# Appendix: The linear spectrum in the channel count of an armchair ribbon

At zero temperature, a ballistic ribbon with reflectionless contacts has $G=G_0M(E)$. Here $G_0=2e^2/h$, and $M$ counts right-moving modes per spin at energy $E>0$, measured from charge neutrality. The continuum count places the mode thresholds at $\hbar v|q|$, with quantised transverse wavenumber $q$. The assumption examined here is that the spectrum is linear in $q$.

## Where it enters

Take a ribbon of $N$ dimer rows with bond length $d$, lattice constant $a=\sqrt3\,d$ and equal nearest-neighbour hopping $-t$ $(t>0)$. Each atom has one bond along the ribbon within its own row and one to each adjacent row. The amplitudes vanish on rows $0$ and $N+1$, so they vary as $\sin(j\theta_p)$ on row $j$, with $\theta_p=p\pi/(N+1)$ and $p=1,\dots,N$. For wavenumber $k$ along the ribbon,

$$
\begin{aligned}
E^2&=t^2\left|e^{ikd}+2\cos\theta_p\,e^{-ikd/2}\right|^2\\
&=t^2\left[(1+2\cos\theta_p)^2-4\cos\theta_p\left(1-\cos\tfrac{3kd}{2}\right)\right].
\end{aligned}
$$

The Brillouin zone is $|k|\le\pi/(3d)$. If $\cos\theta_p<0$, the energy rises with $|k|$ from the threshold $E_p=t|1+2\cos\theta_p|$. If $\cos\theta_p\ge0$, then $E\ge t$.

Let $W=(N+1)a/2$ and $\theta_p=2\pi/3+\delta_p$. Then

$$
\delta_p=\frac{q_pa}{2},\qquad q_p=\left[p-\frac{2(N+1)}{3}\right]\frac{\pi}{W}.
$$

The continuum result keeps the first power of $\delta_p$, which gives $E_p=\hbar v|q_p|$ with $\hbar v=\sqrt3\,ta/2$.

## First correction

To the next order,

$$
1+2\cos\theta_p=-\sqrt3\,\delta_p+\tfrac12\delta_p^2+O(\delta_p^3),
$$

and therefore, for small $|\delta_p|$,

$$
E_p=\hbar v|q_p|\left[1-\frac{q_pa}{4\sqrt3}+O(q_p^2a^2)\right].
$$

The correction depends on the sign of $q_p$: thresholds with $q_p<0$ rise and those with $q_p>0$ fall. For $N=3m+2$ with integer $m$, the mode with $q_p=0$ has $E_p=0$ in the lattice formula too, so the metallic channel survives.

The single line of the linear spectrum splits into two lattice branches as $|\delta_p|$ grows, the upper one for $q_p<0$ and the lower one for $q_p>0$. The plot shows the thresholds $E_p$ in units of $t$, with $|\delta_p|=|q_p|a/2$ treated as continuous. The first correction follows both branches at small $|\delta_p|$ and lies above each of them farther out.

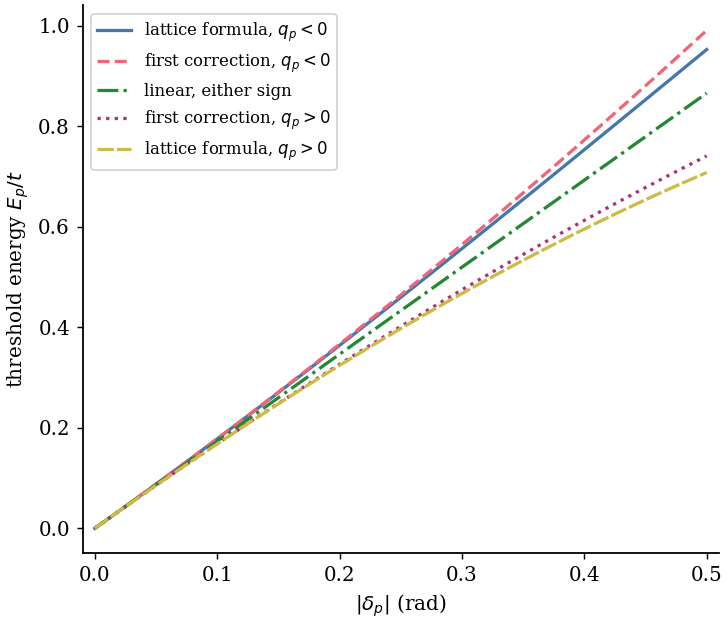

## Size for $N=7$

Here $q_p=(p-16/3)\pi/W$. The two lowest thresholds belong to $p=5$ and $p=6$, with $\delta_5=-\pi/24$ and $\delta_6=\pi/12$. With an assumed hopping $t=$ 2.7 eV, the model gives:

| Mode | Linear (eV) | With first correction (eV) | Lattice formula (eV) |
|---|---:|---:|---:|
| $p=5$ | 0.612 | 0.635 | 0.634 |
| $p=6$ | 1.22 | 1.13 | 1.12 |

The first correction raises the lower threshold by 3.78 % and lowers the upper one by 7.56 %. These percentages do not depend on $t$.

The two shifts add in the width of the one-channel window:

$$
E_6-E_5\simeq t\left[\frac{\sqrt3\,\pi}{24}-\frac52\left(\frac{\pi}{24}\right)^2\right].
$$

The window thus narrows by 18.9 % at this order, and by 20.8 % in the lattice formula.

At $E=$ 1.17 eV, the linear spectrum gives one open channel and $G=G_0$. The lattice formula gives two and $G=2G_0$, since this energy lies above $E_6$ but below the next threshold, $E_7=$ 2.29 eV. The first correction already places the $p=6$ threshold below this energy and so restores the second channel.